\section*{Smear inversion for a shutterless frame-transfer CCD: what if the light changes?}

\subsection*{Question}

I am modelling a wavefront sensor built on a frame-transfer CCD without a shutter. It has $N=$ 128 rows, each row shift takes $s=$ 0.2 $\mu$s, and the charge stands still for $T=$ 0.5 ms between transfers. Each charge packet also collects light while it is shifted through the other rows, so for one column I write
\begin{equation}
y_i = T F_i + s\sum_{j\neq i}F_j ,
\label{eq:static}
\end{equation}
where $y_i$ is the charge read out for row $i$, in electrons, and $F_i$ is the rate at which light generates electrons in row $i$. With the column sum $Y=\sum_i y_i$ this inverts to
\begin{equation}
F_i=\frac{1}{T-s}\left[y_i-\frac{sY}{T+(N-1)s}\right].
\label{eq:inverse}
\end{equation}
The derivation takes the scene to be static, but my spots flicker and move. Where exactly does that assumption enter, and how wrong is the recovered $F_i$ without it?

\subsection*{Answer}

If every rate changes linearly in time, the error of your inversion has a closed form. It depends on the rates of change and not on the rates themselves, so it can be computed from two successive frames and subtracted.

\paragraph{Conventions.} Row 1 borders the light-shielded storage area and row $N$ is farthest from it. Shifts are instantaneous and move all the charge. A transfer consists of $N$ shifts spaced by $s$, and the packets entering at row $N$ are empty. $T$ runs from the last shift of one transfer to the first shift of the next, with $T>s$. The detector responds linearly, and $t=0$ is the middle of the integration.

\paragraph{Where the static scene enters.} Follow the packet that stands in row $i$ during integration. It came in from row $N$, so it spent a time $s$ in each row $j>i$ \emph{before} the integration. On its way out it spends a time $s$ in each row $j<i$ \emph{after} the integration. Equation \eqref{eq:static} gives both groups of rows the rates that hold during the integration. That is the first use of the assumption.

The second use is in the inversion. With $S=\sum_jF_j$, equation \eqref{eq:static} reads $y_i=(T-s)F_i+sS$. Summing over $i$ gives $Y=[T+(N-1)s]S$, and eliminating $S$ gives \eqref{eq:inverse}. This works because the same $S$ appears for every packet. In a changing scene, different packets see a given row at different times, and there is no common $S$.

\paragraph{Dropping it.} Let each rate be linear in time while the frame's packets are in the image area:
\begin{equation}
F_j(t)=F_j+G_jt .
\end{equation}
Here $F_j$ is the rate at mid-integration, which is also its mean over the integration. A packet collects from row $j\neq i$ during an interval of length $s$. For a linear rate, that charge is $s$ times the rate at the middle of the interval.

For $j<i$ the interval runs from $T/2+(i-j-1)s$ to $T/2+(i-j)s$. For $j>i$ it runs from $-T/2-(j-i)s$ to $-T/2-(j-i-1)s$. Both midpoints are given by
\begin{equation}
\tau_{ij}=(i-j)s+\operatorname{sgn}(i-j)\,\frac{T-s}{2},
\end{equation}
with $\operatorname{sgn}(0)=0$. The stationary part adds no correction, because $\int_{-T/2}^{T/2}G_it\,dt=0$. The readout therefore differs from \eqref{eq:static} by
\begin{equation}
\delta y_i=s\sum_jG_j\tau_{ij}.
\label{eq:dy}
\end{equation}

The inversion also uses the column sum, so that needs its own correction. For fixed $j$, $\sum_i(i-j)=N(N+1-2j)/2$ and $\sum_i\operatorname{sgn}(i-j)=N+1-2j$. Hence
\begin{equation}
\delta Y=\frac{s}{2}\,[T+(N-1)s]\sum_jG_j(N+1-2j).
\label{eq:dY}
\end{equation}
The bracket cancels the denominator in \eqref{eq:inverse}. Let $\hat F_i$ be the rate that \eqref{eq:inverse} returns and $\varepsilon_i=\hat F_i-F_i$ its error. Inserting \eqref{eq:dy} and \eqref{eq:dY} gives
\begin{equation}
\varepsilon_i=\frac{s}{2}\left(\sum_{j<i}G_j-\sum_{j>i}G_j\right)
+\frac{s^2}{T-s}\left(i-\frac{N+1}{2}\right)\sum_jG_j .
\label{eq:error}
\end{equation}

This is the first correction. The first term compares the rows passed after the integration with those passed before it. If a row is brightening, packets that pass it later pick up more than the static model assigns, and packets that passed it earlier picked up less. The second term comes from the duration of the transfer itself and vanishes when the total light in the column is constant.

The coefficient of each $G_j$ in \eqref{eq:error} is largest in magnitude when both terms have the same sign and $i$ is an end row. This gives the bound
\begin{equation}
|\varepsilon_i|\le\frac{s}{2}\,\frac{T+(N-2)s}{T-s}\sum_j|G_j| .
\label{eq:bound}
\end{equation}

\paragraph{Size 1: one flickering row.} Suppose all the light in a column falls on row 40, an assumed position. Let it generate an assumed 50000 electrons per integration, with a rate that rises by an assumed 20\% of its mid-integration value over the time $T$.

Row $N$ is dark. The static model assigns it 20 electrons of smear, which the inversion subtracts. The flicker leaves an error $T\varepsilon_N$ of 2.10 electrons, which is 10.5\% of that smear. The first term of \eqref{eq:error} supplies 2 electrons and the second 0.102. This case reaches the bound \eqref{eq:bound}, so no other row of the column has a larger error. Row 1 has the same error with a minus sign.

For scale, if the electrons obey Poisson statistics, the charge collected by the row-$N$ packet fluctuates by 4.71 electrons rms. The error is smaller than this single-frame noise.

\paragraph{Size 2: a uniformly lit column.} Now let all rows have the same rate $F$ and the same slope $G$. The two terms of \eqref{eq:error} combine to
\begin{equation}
\varepsilon_i=\left(i-\frac{N+1}{2}\right)sG\,\frac{T+(N-1)s}{T-s}.
\end{equation}
The recovered column is tilted although the light is uniform. With the same assumed rise of 20\% per integration, row $N$ comes out too high by 0.534\% of $F$, and row 1 too low by the same amount. Relative to the light in the row itself, this is a real gradient error, because the contributions of many rows add up.

A single flickering row gives an error that jumps at that row and is nearly constant on either side, whereas uniform light gives a steady ramp through zero at mid-column. The curves show $T\varepsilon_i$ along the column for $N=$ 128, $s=$ 0.2 $\mu$s and $T=$ 0.5 ms, with the flickering row at $i=$ 40. For this comparison both columns receive the same total of 50000 electrons per integration, rising by 20\% over the time $T$.

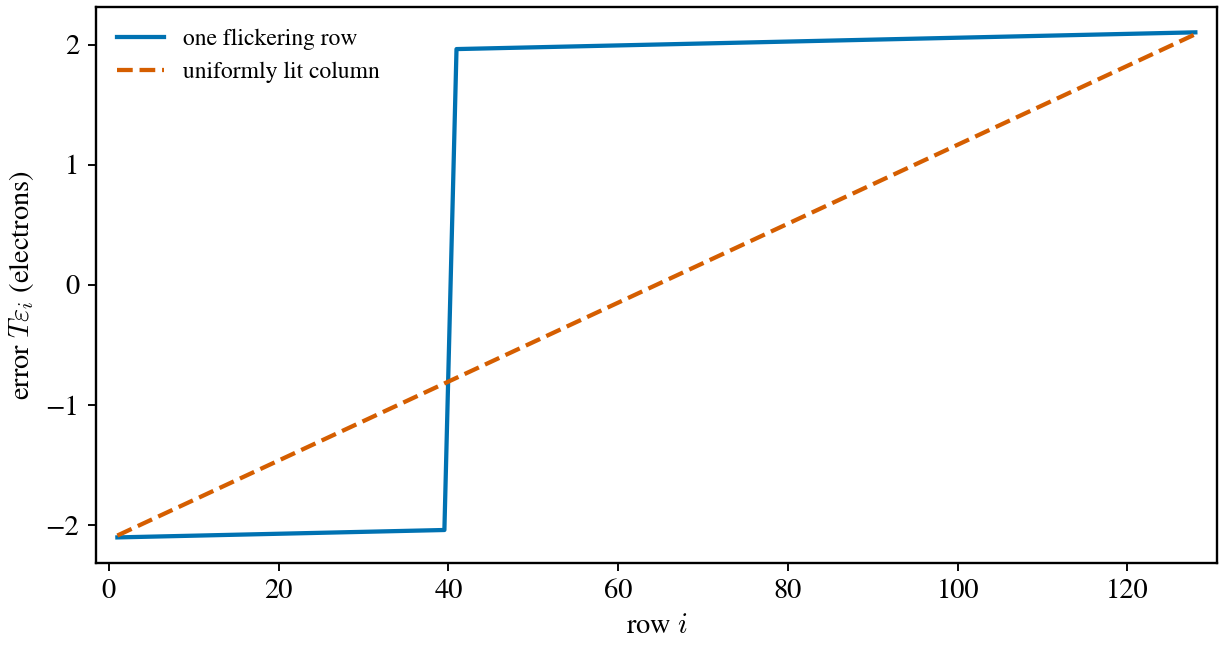

\paragraph{Size 3: a moving spot.} Take spots that occupy separate windows of rows, each with constant total rate $\Phi$. Then $\sum_jG_j=0$ within each window, the second term of \eqref{eq:error} vanishes, and a spot causes no error outside its own window.

Let $c=\sum_j jF_j/\Phi$ be the centroid of one spot, $\dot c$ its velocity in rows per unit time, and $\sigma^2$ the variance of its distribution over rows. Sums over $i$ and $j$ now run over its window. Since $\sum_i\operatorname{sgn}(i-j)$ equals a constant minus $2j$, and $\sum_ii\operatorname{sgn}(i-j)$ equals a constant minus $j^2$,
\begin{equation}
\sum_i\varepsilon_i=-s\Phi\dot c,
\qquad
\sum_ii\,\varepsilon_i=-\frac{s\Phi}{2}\frac{d}{dt}\left(\sigma^2+c^2\right).
\end{equation}
To first order in $\varepsilon$, the centroid error is $\delta c=\left(\sum_ii\varepsilon_i-c\sum_i\varepsilon_i\right)/\Phi$. The terms in $c\dot c$ cancel:
\begin{equation}
\delta c=-\frac{s}{2}\frac{d\sigma^2}{dt}.
\label{eq:centroid}
\end{equation}

So motion at constant variance changes the recovered brightness but, to this order, not the recovered position. Suppose the spot delivers the same assumed 50000 electrons per integration and moves away from the storage area at an assumed 0.5 row per integration. Its recovered signal is then 10 electrons too small. If its variance also grows by an assumed 0.2 row$^2$ per integration, the centroid is displaced towards the storage area by 0.0400 thousandths of a row.

\paragraph{Removing the error.} Successive frames are separated by $P=T+(N-1)s$, which is 0.525 ms here. If the rates stay linear across two frames, both have the same $G_j$ and therefore the same $\varepsilon_j$. The error cancels in the difference, so
\begin{equation}
G_j=\frac{\hat F_j^{(n)}-\hat F_j^{(n-1)}}{P}.
\end{equation}
Insert these slopes into \eqref{eq:error} and subtract $\varepsilon_i$ from $\hat F_i^{(n)}$. For noiseless data and linear rates, this restores the mid-integration rates exactly, and it needs no later frame.

In short, the static-scene assumption enters when light collected before and after the integration is assigned the mid-integration rates. Dropping it adds \eqref{eq:error}. In your setting, with the assumed flicker, that is 2.10 electrons in the worst row of a column with one bright row, and a tilt reaching 0.534\% at the ends of a uniformly lit one.